\section{Zero-point estimate of the primary isotope effect in surface bond breaking}

Let a molecule XL$_4$ be adsorbed intact on a solid surface, where L stands for H in one isotopologue and for D in the other. The elementary step is the cleavage of one designated X--L bond. Its first-order rate constant $k_{\mathrm L}$ is the number of cleavages per adsorbed molecule and unit time. The quantity sought is the primary kinetic isotope effect
\begin{equation}
\mathcal R=\frac{k_{\mathrm H}}{k_{\mathrm D}} .
\end{equation}
If $n$ equivalent bonds can break, both rate constants are multiplied by $n$ and $\mathcal R$ is unchanged. The cleavage rate per unit area is $k_{\mathrm L}$ times the coverage of intact molecules, so $\mathcal R$ is also the ratio of the two rates at equal coverage.

\subsection{Premises and conventions}

Energies are measured from the minimum of the potential well of the adsorbed molecule. Frequencies $\nu$ count cycles per unit time, $\tilde\nu=\nu/c$ is the corresponding wavenumber, and $\beta=1/(k_{\mathrm B}T)$. The derivation rests on five premises.

\begin{enumerate}
\item The Born--Oppenheimer potential energy surface is the same for both isotopologues. The classical barrier height $V^\ddagger$ and the force constant $f$ of the X--L bond therefore carry no isotope label.
\item The adsorbed molecules are in thermal equilibrium at temperature $T$. A dividing surface at the barrier separates them from the products, and each forward crossing of it leads to cleavage. Motion across this surface is classical, so tunnelling is left out.
\item In the well, the X--L stretch is a harmonic oscillator that is decoupled from all other coordinates. It is treated as the relative motion of the atoms X and L, with masses $m_{\mathrm X}$ and $m_{\mathrm L}$. The harmonic levels are used throughout the partition sum.
\item At the dividing surface, the stretch has become the reaction coordinate $s$. It is separable from the other coordinates there and has no bound levels.
\item The other modes, called spectators, include the remaining motions of the molecule and those of the solid. For each isotopologue they have the same frequencies in the well and at the dividing surface.
\end{enumerate}

The last premise compares two configurations of one isotopologue. It allows the spectator frequencies of XH$_4$ and XD$_4$ to differ from each other.

\subsection{Rate constant from the flux through the dividing surface}

Let $p$ be the momentum conjugate to $s$ and $m^\ddagger$ the effective mass of this motion. At the dividing surface the energy is $V^\ddagger+p^2/(2m^\ddagger)$ plus the spectator energy. Classical motion along $s$ has $\mathrm ds\,\mathrm dp/h$ states in the phase-space element $\mathrm ds\,\mathrm dp$. Systems with momentum $p>0$ that cross within a time $\mathrm dt$ occupy the length $\mathrm ds=(p/m^\ddagger)\,\mathrm dt$ in front of the surface. Summing their equilibrium probabilities and dividing by $\mathrm dt$ gives
\begin{equation}
k_{\mathrm L}=\frac{Q^\ddagger_{\mathrm{s,L}}}{Q_{\mathrm L}}\,
e^{-\beta V^\ddagger}\,\frac1h
\int_0^\infty \frac{p}{m^\ddagger}\,
e^{-\beta p^2/(2m^\ddagger)}\,\mathrm dp .
\end{equation}
Here $Q_{\mathrm L}$ is the partition function of the adsorbed molecule with its surroundings, and $Q^\ddagger_{\mathrm{s,L}}$ is that of the spectators at the dividing surface. Both include zero-point energies.

With $\varepsilon=p^2/(2m^\ddagger)$ and $\mathrm d\varepsilon=(p/m^\ddagger)\,\mathrm dp$, the integral becomes
\begin{equation}
\int_0^\infty e^{-\beta\varepsilon}\,\mathrm d\varepsilon=\frac1\beta .
\end{equation}
The effective mass has cancelled: a heavier system crosses more slowly, but its thermal momentum distribution is correspondingly wider. The rate constant is
\begin{equation}
k_{\mathrm L}=\frac{1}{\beta h}\,
\frac{Q^\ddagger_{\mathrm{s,L}}}{Q_{\mathrm L}}\,
e^{-\beta V^\ddagger}.
\end{equation}

Separability in the well gives $Q_{\mathrm L}=q_{\mathrm L}Q_{\mathrm{s,L}}$, where $q_{\mathrm L}$ belongs to the stretch and $Q_{\mathrm{s,L}}$ to the spectators. Since the spectator frequencies do not change on the way to the dividing surface, $Q^\ddagger_{\mathrm{s,L}}=Q_{\mathrm{s,L}}$. Nuclear-spin factors are the same in both configurations and cancel as well. Hence
\begin{equation}
k_{\mathrm L}=\frac{1}{\beta h\,q_{\mathrm L}}\,e^{-\beta V^\ddagger}.
\end{equation}

The harmonic levels are $h\nu_{\mathrm L}(v+\tfrac12)$ with $v=0,1,2,\dots$. Writing $u_{\mathrm L}=\beta h\nu_{\mathrm L}$ and summing the geometric series, one finds
\begin{equation}
q_{\mathrm L}=\sum_{v=0}^{\infty}e^{-u_{\mathrm L}(v+1/2)}
=\frac{e^{-u_{\mathrm L}/2}}{1-e^{-u_{\mathrm L}}}
=\frac{1}{2\sinh(u_{\mathrm L}/2)} .
\end{equation}
The rate constant of either isotopologue is therefore
\begin{equation}
k_{\mathrm L}=\frac{2}{\beta h}\,
\sinh\!\left(\frac{u_{\mathrm L}}2\right)e^{-\beta V^\ddagger}.
\end{equation}

\subsection{The stretch frequency and the isotopic mass}

Let $x_{\mathrm X}$ and $x_{\mathrm L}$ be the displacements of the two atoms along the bond. The harmonic equations of motion are
\begin{equation}
m_{\mathrm X}\ddot x_{\mathrm X}=f(x_{\mathrm L}-x_{\mathrm X}),\qquad
m_{\mathrm L}\ddot x_{\mathrm L}=-f(x_{\mathrm L}-x_{\mathrm X}).
\end{equation}
Dividing each equation by its mass and subtracting the first from the second gives, for $r=x_{\mathrm L}-x_{\mathrm X}$,
\begin{equation}
\ddot r=-f\left(\frac1{m_{\mathrm L}}+\frac1{m_{\mathrm X}}\right)r
=-\frac{f}{\mu_{\mathrm L}}\,r,
\qquad
\mu_{\mathrm L}=\frac{m_{\mathrm L}m_{\mathrm X}}{m_{\mathrm L}+m_{\mathrm X}} .
\end{equation}
The frequency is thus
\begin{equation}
\nu_{\mathrm L}=\frac1{2\pi}\sqrt{\frac f{\mu_{\mathrm L}}} .
\end{equation}
Because $f$ is common to both isotopologues, the frequency ratio depends on masses alone:
\begin{equation}
\rho\equiv\frac{\nu_{\mathrm D}}{\nu_{\mathrm H}}
=\sqrt{\frac{\mu_{\mathrm H}}{\mu_{\mathrm D}}}
=\sqrt{\frac{m_{\mathrm H}(m_{\mathrm D}+m_{\mathrm X})}
{m_{\mathrm D}(m_{\mathrm H}+m_{\mathrm X})}} .
\end{equation}
From $1/\mu_{\mathrm L}=1/m_{\mathrm L}+1/m_{\mathrm X}$ and $m_{\mathrm D}>m_{\mathrm H}$ it follows that $\mu_{\mathrm D}>\mu_{\mathrm H}$. Therefore $\rho<1$ and $u_{\mathrm D}<u_{\mathrm H}$.

\subsection{The isotope ratio and its zero-point part}

In the ratio of the two rate constants, the factor $2/(\beta h)$ and the classical barrier cancel:
\begin{equation}
\mathcal R=\frac{\sinh(u_{\mathrm H}/2)}{\sinh(u_{\mathrm D}/2)}
=e^{(u_{\mathrm H}-u_{\mathrm D})/2}\,
\frac{1-e^{-u_{\mathrm H}}}{1-e^{-u_{\mathrm D}}} .
\end{equation}
The exponential comes from the zero-point energies. The fraction comes from thermal population of the excited stretch levels. Keeping the ground level alone in each stretch partition function replaces the fraction by 1 and yields the zero-point estimate
\begin{equation}
\boxed{\;
\mathcal R_0=\exp\!\left[\frac{h(\nu_{\mathrm H}-\nu_{\mathrm D})}{2k_{\mathrm B}T}\right]
=\exp\!\left[\frac{h\nu_{\mathrm H}}{2k_{\mathrm B}T}
\left(1-\sqrt{\frac{\mu_{\mathrm H}}{\mu_{\mathrm D}}}\right)\right]\;}
\end{equation}

The same exponent follows from an energy balance. The lowest stretch level lies $h\nu_{\mathrm L}/2$ above the well minimum, and at the dividing surface this bound mode is absent. The spectator zero-point energies are equal in the two configurations. The threshold measured from the lowest level of the adsorbed molecule is therefore
\begin{equation}
E_{0,\mathrm L}=V^\ddagger-\tfrac12h\nu_{\mathrm L},
\qquad
E_{0,\mathrm D}-E_{0,\mathrm H}=\tfrac12h(\nu_{\mathrm H}-\nu_{\mathrm D})>0 .
\end{equation}
The heavier isotopologue starts from a lower level and has to climb further to the same classical barrier. This gives $k_{\mathrm H}>k_{\mathrm D}$.

\subsection{Bounds on the thermal correction}

The relative difference between the full harmonic ratio and its zero-point part is
\begin{equation}
\frac{\mathcal R}{\mathcal R_0}-1
=\frac{e^{-u_{\mathrm D}}-e^{-u_{\mathrm H}}}{1-e^{-u_{\mathrm D}}} .
\end{equation}
It is positive because $u_{\mathrm H}>u_{\mathrm D}$. Omitting the positive term $e^{-u_{\mathrm H}}$, which is subtracted in the numerator, gives an upper bound:
\begin{equation}
0<\frac{\mathcal R}{\mathcal R_0}-1<\frac1{e^{u_{\mathrm D}}-1} .
\end{equation}
The bound is the mean number of vibrational quanta in the X--D stretch. Within the premises, the zero-point estimate thus lies below the full ratio, and the relative gap is smaller than this mean occupation. A sufficient condition for using $\mathcal R_0$ in place of $\mathcal R$ is $e^{u_{\mathrm D}}\gg1$.

The two limits of temperature show the role of the omitted factor. For $T\to0$ the bound vanishes and $\mathcal R/\mathcal R_0\to1$. For $T\to\infty$ both $u_{\mathrm H}$ and $u_{\mathrm D}$ tend to zero, and $\sinh(u/2)\to u/2$ gives
\begin{equation}
\mathcal R\to\frac{\nu_{\mathrm H}}{\nu_{\mathrm D}}
=\sqrt{\frac{\mu_{\mathrm D}}{\mu_{\mathrm H}}},
\qquad \mathcal R_0\to1 .
\end{equation}
The full ratio keeps a classical mass effect, since the lighter oscillator has the higher attempt frequency. The zero-point estimate loses this effect at high temperature.

\subsection{Difference of the activation energies}

Define the activation energy by $E_{\mathrm{a,L}}=-\partial\ln k_{\mathrm L}/\partial\beta$. Then $E_{\mathrm{a,D}}-E_{\mathrm{a,H}}=\partial\ln\mathcal R/\partial\beta$. The zero-point estimate has $\ln\mathcal R_0$ proportional to $\beta$ and gives the temperature-independent difference
\begin{equation}
\left(E_{\mathrm{a,D}}-E_{\mathrm{a,H}}\right)_0
=\tfrac12h(\nu_{\mathrm H}-\nu_{\mathrm D}) .
\end{equation}
Differentiating the full harmonic ratio gives instead
\begin{equation}
E_{\mathrm{a,D}}-E_{\mathrm{a,H}}
=\frac{h\nu_{\mathrm H}}2\coth\frac{u_{\mathrm H}}2
-\frac{h\nu_{\mathrm D}}2\coth\frac{u_{\mathrm D}}2 ,
\end{equation}
which is the difference between the mean thermal energies of the two oscillators. To find its sign, set $x=u/2$ and use
\begin{equation}
\frac{\mathrm d}{\mathrm dx}\,(x\coth x)
=\frac{\sinh 2x-2x}{2\sinh^2x}>0\qquad(x>0).
\end{equation}
The inequality holds because the power series of $\sinh2x$ begins with $2x$ and has positive further terms. The mean energy therefore increases with frequency at fixed temperature, and the deuterated molecule has the larger activation energy. It follows that $\mathcal R$ decreases as the temperature rises and stays above its high-temperature limit $\nu_{\mathrm H}/\nu_{\mathrm D}$.

\subsection{Effect of a change in the spectators}

The premise of unchanged spectators can be relaxed to show what it controls. Let spectator $i$ of isotopologue L have frequency $\nu_{i,\mathrm L}$ in the well and $\nu^\ddagger_{i,\mathrm L}$ at the dividing surface. Suppose that deuteration multiplies both by the same factor $\rho_i$. If the ground levels alone are kept, the spectators contribute to $k_{\mathrm L}$ the factor
\begin{equation}
\exp\!\left[-\frac{\beta h}{2}\sum_i
\left(\nu^\ddagger_{i,\mathrm L}-\nu_{i,\mathrm L}\right)\right].
\end{equation}
Dividing the factor for H by that for D changes the zero-point estimate to
\begin{equation}
\mathcal R_0'=\mathcal R_0\,
\exp\!\left[-\frac{\beta h}{2}\sum_i(1-\rho_i)
\left(\nu^\ddagger_{i,\mathrm H}-\nu_{i,\mathrm H}\right)\right].
\end{equation}
For a mode with $\rho_i<1$, stiffening at the dividing surface lowers the isotope ratio and softening raises it. A mode with $\rho_i=1$ makes no contribution, even if its frequency changes. The boxed result is recovered when the sum vanishes.

\subsection{Illustration: a model of silane on silicon}

Consider a harmonic model of Si--H cleavage in adsorbed SiH$_4$ and of Si--D cleavage in adsorbed SiD$_4$ on silicon at 700 K. The Si--H stretch wavenumber is an assumed model parameter, $\tilde\nu_{\mathrm H}=$ 2200 cm$^{-1}$. The given atomic masses are 1.00783 amu for H, 2.01410 amu for D and 27.9769 amu for Si. The results below belong to this model.

The reduced masses are $\mu_{\mathrm H}=$ 0.9728 amu and $\mu_{\mathrm D}=$ 1.879 amu. The common force constant is $f=\mu_{\mathrm H}(2\pi c\tilde\nu_{\mathrm H})^2=$ 277 N/m. The frequency ratio is $\rho=$ 0.7196, so that $\tilde\nu_{\mathrm D}=$ 1583 cm$^{-1}$. The reduced quanta at the stated temperature are $u_{\mathrm H}=$ 4.52 and $u_{\mathrm D}=$ 3.25.

The difference of the zero-point energies is
\[
\tfrac12hc(\tilde\nu_{\mathrm H}-\tilde\nu_{\mathrm D})=
\text{38.2 meV},
\]
and the thermal energy is $k_{\mathrm B}T=$ 60.3 meV. Their quotient is the exponent of the zero-point estimate, which gives
\[
\mathcal R_0=\exp(\text{0.634})=\text{1.89} .
\]

The full harmonic ratio is $\mathcal R=$ 1.94. It exceeds the estimate by 2.9 percent, within the derived bound of 4.0 percent. At equal coverage of intact molecules, the zero-point estimate therefore predicts that the model's Si--H bonds break 1.89 times as fast as its Si--D bonds.

The plot below shows $\mathcal R$ and $\mathcal R_0$ for this model as functions of temperature, with $\tilde\nu_{\mathrm H}=$ 2200 cm$^{-1}$ and the atomic masses held fixed. The two curves nearly coincide at the low-temperature end and separate as the temperature rises. The full ratio stays above its high-temperature limit $\nu_{\mathrm H}/\nu_{\mathrm D}=$ 1.39, whereas the zero-point estimate falls below this value near 1350 K.

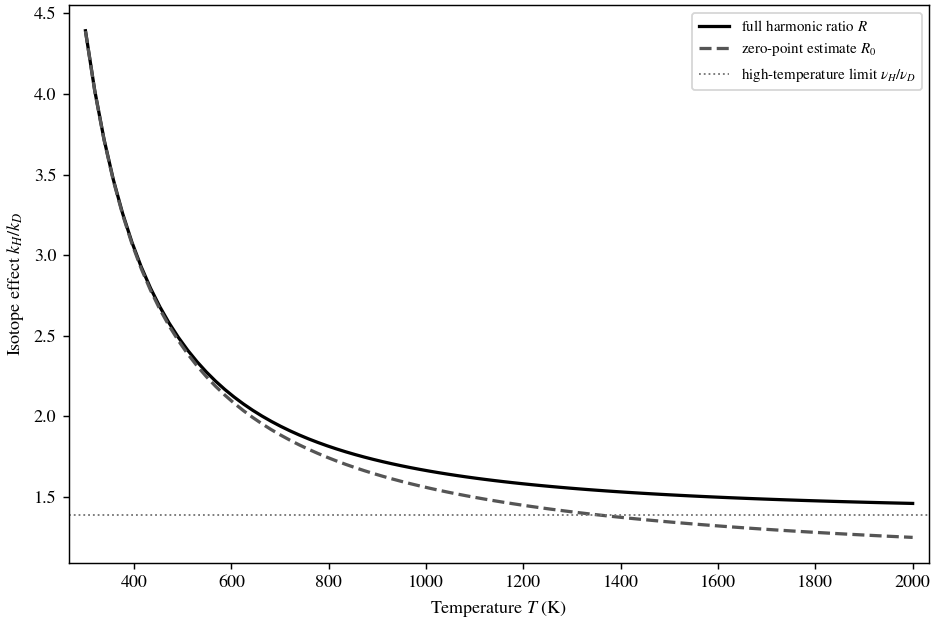

